# From two transformation curves to one crossover width

**Lecturer:** NiSi₂ nucleates in NiSi and spreads sideways, once in a film of width $W=$ 1 mm and once in a line of width $w=$ 40 ± 1 nm. Both are much longer than any front travels. The transformed area fractions $X$ below are made up for this exercise and rounded as data are.

| Sample | Time (s) | $X$ |
|---|---|---|
| film | 300 | 0.21 |
| film | 500 | 0.65 |
| line | 1500 | 0.31 |
| line | 2500 | 0.63 |

Each fraction has a standard error of 0.01. Errors are independent, and the times count as exact. Find the nucleation rate $I$ per untransformed area, the front speed $v$, and the width at which the kinetics cross over.

**Student:** Two samples could have two different rates. Why should one pair $(I,v)$ serve both?

**Lecturer:** That is a premise. $I$ and $v$ are constant and the same in both samples, nucleation is random and uniform with no preference for edges, fronts move equally fast in all directions, and each nucleus spans the thickness at once.

**Student:** Then give me the law for a strip before you pick a limit.

**Lecturer:** Take a point in the strip and let $R=vt$. A nucleus at distance $x$ along the strip and $u$ across it reaches the point by time $t$ if it formed before $t-\sqrt{x^2+u^2}/v$. The straight path between them stays inside the strip. We may also count fictitious nuclei in transformed regions, since their fronts never overtake the real ones. Per unit of $u$, the expected number of nuclei that reach the point is

$$g(u)=\frac{I}{v}\int_{-a}^{a}\left(R-\sqrt{x^2+u^2}\right)dx=\frac{I}{v}\left[R\sqrt{R^2-u^2}-u^2\,\mathrm{arcosh}\frac{R}{|u|}\right],$$

with $a=\sqrt{R^2-u^2}$ and $|u|<R$. Beyond that range $g=0$. If $N$ is the integral of $g$ across the strip, Poisson statistics leave the point untransformed with probability $e^{-N}$.

**Student:** And the two limits?

**Lecturer:** If both edges are farther away than $R$, the integral runs from $-R$ to $R$. If $w\ll R$, then $g\approx IR^2/v$ across the whole width. So

$$X_{\rm film}=1-e^{-K_3t^3},\quad K_3=\frac{\pi Iv^2}{3};\qquad X_{\rm line}=1-e^{-K_2t^2},\quad K_2=Iwv.$$

The Avrami exponent $n$ is the slope of $\ln[-\ln(1-X)]$ against $\ln t$. It is 3 in the first limit and 2 in the second.

**Student:** You are choosing the exponents to suit yourself. What do the data say?

**Lecturer:** Write $y=-\ln(1-X)$. Between two times,

$$n=\frac{\ln(y_2/y_1)}{\ln(t_2/t_1)}.$$

Differentiating $\ln y$ turns an error $\delta X$ into a relative error of $y$,

$$\varepsilon=\frac{\delta X}{(1-X)\,y},\qquad \delta n=\frac{\sqrt{\varepsilon_1^2+\varepsilon_2^2}}{\ln(t_2/t_1)}.$$

The film gives $n=$ 2.92 ± 0.12 and the line gives $n=$ 1.93 ± 0.093. Each agrees with its own limit within one standard error, and each lies more than five standard errors from the other limit.

**Student:** Fine, 3 and 2. Now the parameters.

**Lecturer:** With the exponents fixed, I take the later point of each sample, where $\varepsilon$ is smaller:

$$K_3=\frac{y_{\rm film}}{t_{\rm film}^3},\qquad K_2=\frac{y_{\rm line}}{t_{\rm line}^2}.$$

These are 8.40 × 10⁻⁹ s⁻³ and 1.59 × 10⁻⁷ s⁻². Since $K_3/K_2=\pi v/(3w)$,

$$v=\frac{3wK_3}{\pi K_2},\qquad I=\frac{K_2}{wv}=\frac{\pi K_2^2}{3w^2K_3}.$$

Hence $v=$ 2.02 nm/s and $I=$ 1.97 × 10⁵ cm⁻² s⁻¹.

**Student:** One sample would have done. The film curve contains both $I$ and $v$.

**Lecturer:** It contains them as the product $Iv^2$. Double $v$, divide $I$ by four, and the film curve is unchanged. The line fixes a different product, $Iv$, and that separates them.

**Student:** But you used the narrow limit to find $v$, and you need $v$ to know whether the line is narrow. That's circular.

**Lecturer:** So put the inferred pair back into the strip law without taking the limit. The function $g$ falls as $|u|$ grows, and no nucleus in the line lies farther across than $w$. With $q=w/(vt)<1$, every point therefore obeys

$$(1-b)\,Iwvt^2\le N\le Iwvt^2,\qquad b=1-\sqrt{1-q^2}+q^2\,\mathrm{arcosh}\frac1q.$$

The average of $e^{-N}$ over the width lies between the corresponding exponentials, so $y$ obeys the same bounds. At the later time $b=$ 3.8 × 10⁻⁴, while the data error is $\varepsilon=$ 0.027. At the earlier time $b$ is also below the data error. The pair thus satisfies the full strip law to within the errors at the point used.

**Student:** The film has edges too.

**Lecturer:** They affect points within $R$ of an edge, which make up a fraction $2R/W$ of the area. The mean $X$ cannot shift by more than that fraction. At the later film time it is 0.0020, below the error of 0.01.

**Student:** Where does the crossover width come from, then?

**Lecturer:** Compare the reach of a front with the width when the exponent in $X$ equals one. In the line that happens at $t=(Iwv)^{-1/2}$, so

$$\frac{R}{w}=\left(\frac{\ell}{w}\right)^{3/2},\qquad \ell=\left(\frac vI\right)^{1/3}.$$

For $w\ll\ell$ the fronts span the width early and run along the line, which gives $n=2$. In the film, the same condition gives $R=(3/\pi)^{1/3}\ell$. For $w\gg\ell$ most points never feel an edge during the main part of the transformation, which gives $n=3$. So $\ell$ is the scale of a gradual crossover. Inserting the two inferred parameters,

$$\ell=w\left(\frac{9K_3^2}{\pi^2K_2^3}\right)^{1/3}.$$

Here $\ell=$ 1010 nm, and the line has $w/\ell=$ 0.040.

The passage from the narrow limit to the film limit shows in $N$ for a point midway between the edges, plotted against strip width at $t=$ 500 s with the inferred $I$ and $v$ held fixed. At this time $R=$ 1010 nm, close to $\ell$. The strip law follows the narrow limit at the width of our line, bends away from it gradually around $\ell$, and joins the film limit once the width reaches $2R$.

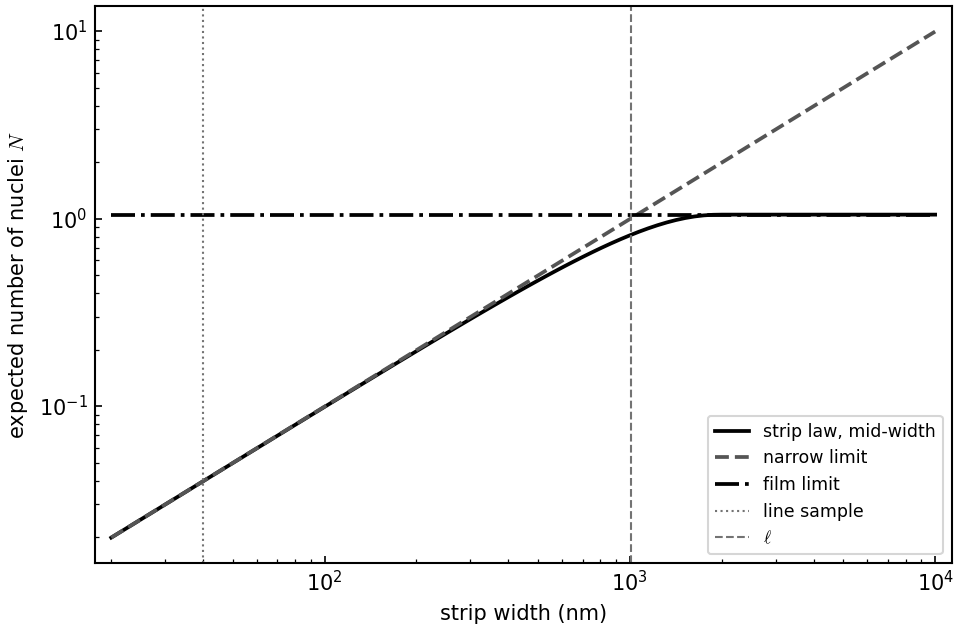

**Student:** I can get its error from the errors of $v$ and $I$. Cube root, so add them in quadrature and divide by three.

**Lecturer:** First get those errors. To first order, the logarithms give

$$\frac{\delta v}{v}=\frac{\delta w}{w}+\frac{\delta K_3}{K_3}-\frac{\delta K_2}{K_2},$$

$$\frac{\delta I}{I}=-2\frac{\delta w}{w}-\frac{\delta K_3}{K_3}+2\frac{\delta K_2}{K_2}.$$

Let $\varepsilon_w,\varepsilon_3,\varepsilon_2$ be the relative standard errors of $w,K_3,K_2$. The last two are the $\varepsilon$ of the later points. Independence gives

$$\sigma_v^2=\varepsilon_w^2+\varepsilon_3^2+\varepsilon_2^2,\qquad \sigma_I^2=4\varepsilon_w^2+\varepsilon_3^2+4\varepsilon_2^2.$$

That is 4.6% for $v$ and 7.9% for $I$.

**Student:** So my rule gives 3.0% for $\ell$.

**Lecturer:** Your rule treats $v$ and $I$ as independent, but they come from the same data. Every source that raises one lowers the other: their relative covariance is $-(2\varepsilon_w^2+\varepsilon_3^2+2\varepsilon_2^2)$. Since $\ell$ depends on the quotient $v/I$, these opposite errors reinforce each other. Go straight to the data instead:

$$\frac{\delta\ell}{\ell}=\frac{\delta w}{w}+\frac23\frac{\delta K_3}{K_3}-\frac{\delta K_2}{K_2},\qquad \sigma_\ell^2=\varepsilon_w^2+\frac49\varepsilon_3^2+\varepsilon_2^2.$$

This gives 4.1%, more than your rule allowed.

**Student:** Then a better width measurement would tell me more surely which side of the crossover the line is on.

**Lecturer:** It would sharpen $\ell$, but not $w/\ell$. Divide the formula for $\ell$ by $w$, and the measured width cancels. The ratio rests on $K_3$ and $K_2$, with relative error $\sqrt{4\varepsilon_3^2/9+\varepsilon_2^2}$, or 3.3%. The results are

- $v=$ 2.02 ± 0.093 nm/s,
- $I=$ 1.97 × 10⁵ cm⁻² s⁻¹, with a relative error of 7.9%,
- $\ell=$ 1010 ± 41 nm.